Pitch scaling of the largest printable solder bump

Student: Suppose round pads sit at pitch p on a laminate substrate, and solder paste is printed on them through a stencil. Why can't I get as much solder as I like by using a thicker stencil?

Lecturer: Because the paste has to leave the aperture. It adheres to the pad through the open area of the aperture and to the stencil through the wall. Take a round aperture of diameter D in a stencil of thickness t, with straight walls. The open area is πD²/4 and the wall area is πDt. Define the area ratio as

A = (πD²/4)/(πDt) = D/(4t).

The first premise is the release criterion: a print counts as acceptable when A ≥ R, where R is a fixed critical value. Multiplying by the positive quantity 4t/(4R) turns this into

t ≤ D/(4R).

So the diameter sets a ceiling on the thickness.

Student: Then I widen the aperture.

Lecturer: Up to a limit. The second premise is a layout rule, D ≤ bp, with a fixed number b < 1, so that neighbouring apertures stay apart. The aperture holds the volume πD²t/4. Of this, a fraction e reaches the pad, which is the transfer efficiency, and a fraction f of the paste volume is metal. The solder volume per pad is therefore

V = e f πD²t/4.

Student: You are treating e as a constant. Couldn't a thinner stencil release so much better that it deposits more?

Lecturer: The third premise is that e and f are constants for all permitted apertures. But your question can be answered more generally. Put t = (D/A)/4 into the volume:

V = (π/16) e f D³/A.

If e depends on A, the choice A = R still gives the greatest volume provided that e(A)/A ≤ e(R)/R for every A ≥ R. A constant e satisfies this, since 1/A ≤ 1/R.

Student: And the maximum itself?

Lecturer: With e and f constant, V grows with D and with t. The largest diameter is D = bp, and this diameter also permits the largest thickness, t = bp/(4R). Both limits can be reached together, so

Vmax = e f (π/4)(bp)² · bp/(4R) = π e f b³p³/(16R).

Student: A cube? I would have said the square. The aperture area goes as p², and the stencil is the same sheet of metal.

Lecturer: Try it. Start at a pitch p₀ with the thickest permitted stencil, t₀ = bp₀/(4R). Keep that stencil thickness and go to a smaller pitch p. The area ratio becomes

A = bp/(4t₀) = R p/p₀ < R.

The print now fails the criterion. The thickness has to shrink in proportion to p, and that supplies the third power.

Student: Fine, volume goes as p³. Height is a length, so height goes as p. Done?

Lecturer: Not yet. The height also depends on the pad and on the shape of the melt. Here are the remaining premises. The pad is a flat disc of diameter cp, with c fixed and c < 1. During reflow all the deposited metal gathers into one drop, which covers the pad and ends at its edge. The metal volume is the same in powder, melt and solid bump, and the bump keeps the shape of the melt. That shape is axisymmetric and set by a uniform surface tension γ, with the weight of the solder left out.

Student: Why should that give a sphere?

Lecturer: Cut the drop with a horizontal plane where its radius is r, and balance the vertical forces on the part above. The excess pressure ΔP inside pushes up with πr²ΔP. The surface, inclined at angle φ to the horizontal, pulls down with 2πrγ sin φ. Hence

r = S sin φ, with S = 2γ/ΔP.

Without weight, ΔP is the same at every height, so S is a constant. Along the profile, with arc length s measured from the top, dr = cos φ ds. Differentiating r = S sin φ gives dr = S cos φ dφ. Comparing the two gives ds = S dφ, by continuity also where cos φ = 0. A curve whose direction turns at the constant rate 1/S is a circle of radius S, so the drop is a spherical cap.

Student: Now its volume, please, without looking it up.

Lecturer: Let z be the depth below the top. The circle gives r² = 2Sz − z². Adding up discs from z = 0 to the height h,

V = ∫₀ʰ π(2Sz − z²) dz = π(Sh² − h³/3).

At the pad, z = h and r = a = cp/2. So a² = 2Sh − h², which means S = (a² + h²)/(2h). Inserting this,

V = π[h(a² + h²)/2 − h³/3] = πh(3a² + h²)/6.

Multiply by 6/π:

h³ + 3a²h = (6/π)V.

The left side rises steadily from zero as h grows, so each volume has one height.

Student: I see a cube and a linear term. That doesn't look proportional to anything.

Lecturer: Write h = ηp and insert a = cp/2 and V = Vmax:

η³p³ + (3/4)c²ηp³ = 3 e f b³p³/(8R).

Every term carries p³. Divide it out:

η³ + (3/4)c²η = 3 e f b³/(8R).

No pitch is left in this equation. Its one positive root η depends on b, c, e, f and R alone, and these are fixed. Therefore h = ηp is proportional to p.

Student: Can you solve the cubic?

Lecturer: Yes. Set η = c sinh θ and use 4 sinh³θ + 3 sinh θ = sinh 3θ. The left side becomes (c³/4) sinh 3θ, so

sinh 3θ = q, with q = 3 e f b³/(2Rc³),

and the height is

h = cp sinh[(1/3) arsinh q].

Student: What if the board designer keeps the pads as they are and I shrink the pitch anyway?

Lecturer: Then a is constant while Vmax still goes as p³. The pads must stay apart, so this holds for p > 2a. Take the logarithmic derivative of the cap volume at fixed a:

d ln V/d ln h = 3(a² + h²)/(3a² + h²).

Since d ln V/d ln p = 3, dividing gives

d ln h/d ln p = (3a² + h²)/(a² + h²) = 1 + 2a²/(a² + h²).

This lies between 1 and 3. The height then falls faster than in proportion to the pitch. Scaling the pad is a real condition of the result.

Student: And the weight you threw away? Solder is heavy.

Lecturer: Leaving it out is also a condition. For bumps of equal shape, the hydrostatic pressure difference ρgh, with ρ the density of the melt and g the acceleration of gravity, grows as p. The capillary pressure 2γ/S goes as 1/p. Their ratio goes as p², so a drop with weight would change its shape with pitch. The proportionality belongs to the weightless model.

Student: One more objection. Could the bumps touch?

Lecturer: Compare h with a. From the expression for S, S − h = (a² − h²)/(2h). If h ≤ a, the centre of the sphere lies at or below the pad plane, and the cap is widest at the pad. The gap between neighbours is then p − cp. In terms of q, the case h = a means V = 2πa³/3, which is q = 2. So q ≤ 2 is the condition for this gap.

Student: Let's have numbers. Eutectic SnBi paste, 400 µm pitch, laminate substrate.

Lecturer: The pitch is given. The rest are assumed parameters of a model paste and layout: b = 0.6, c = 0.5, R = 0.66, f = 0.5 and e = 0.8. In this model the alloy enters the volume through f and e, so the results belong to the model and are not measured properties of SnBi.

The aperture diameter is D = bp = 240 µm. The thickest permitted stencil has t = D/(4R) = 90.9 µm. The aperture holds 4.11 × 10⁶ µm³ of paste, and the solder volume on the pad is

Vmax = π e f b³p³/(16R) = 1.65 × 10⁶ µm³.

Student: And the height?

Lecturer: The pad radius is a = cp/2 = 100 µm, and q = 1.57. Then

h = cp sinh[(1/3) arsinh q] = 84.6 µm,

or η = h/p = 0.211. Since q < 2, the cap is widest at the pad, and neighbouring bumps are 200 µm apart.

Student: So at half the pitch?

Lecturer: With b, c, R, f and e unchanged, the stencil thickness halves to 45.5 µm, the solder volume drops to one eighth, 2.06 × 10⁵ µm³, and the bump height halves to 42.3 µm.

Student: And if the pads stay at their old size?

Lecturer: Their diameter is 200 µm, so at half the pitch they would touch. Take a pitch of 300 µm instead, which leaves a gap of 100 µm between them. The solder volume is then 6.94 × 10⁵ µm³. On the old pad it gives a height of 41.8 µm, lower than the 63.4 µm on a scaled pad.

The plot below shows the bump height against the pitch for both cases, with b = 0.6, R = 0.66, f = 0.5 and e = 0.8; the pad diameter is either 0.5 p or fixed at 200 µm. The two curves meet at a pitch of 400 µm, where the pads are the same. Towards smaller pitch the scaled pad gives a straight line, while the height on the fixed pad drops increasingly below it.

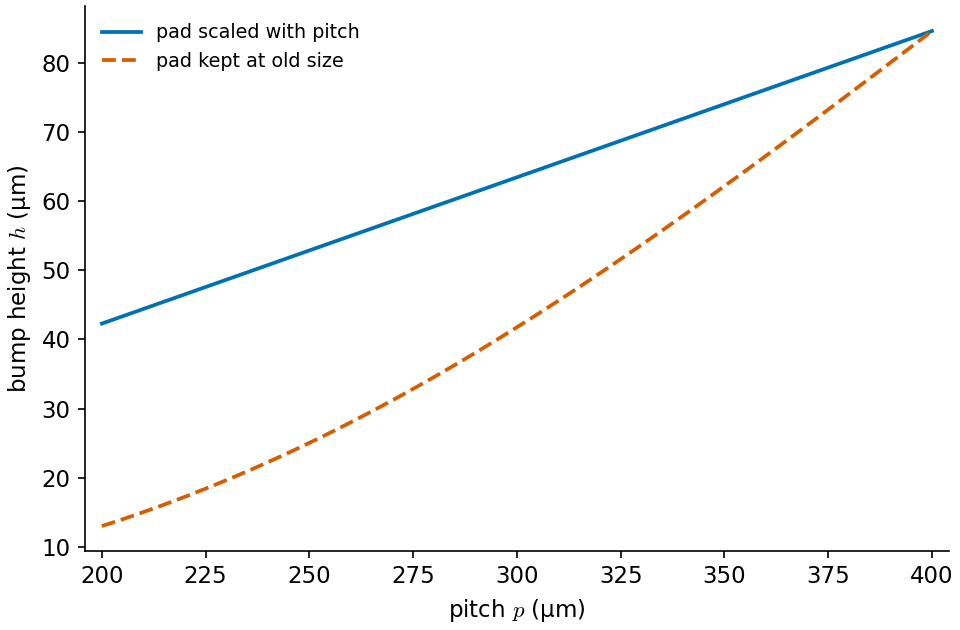

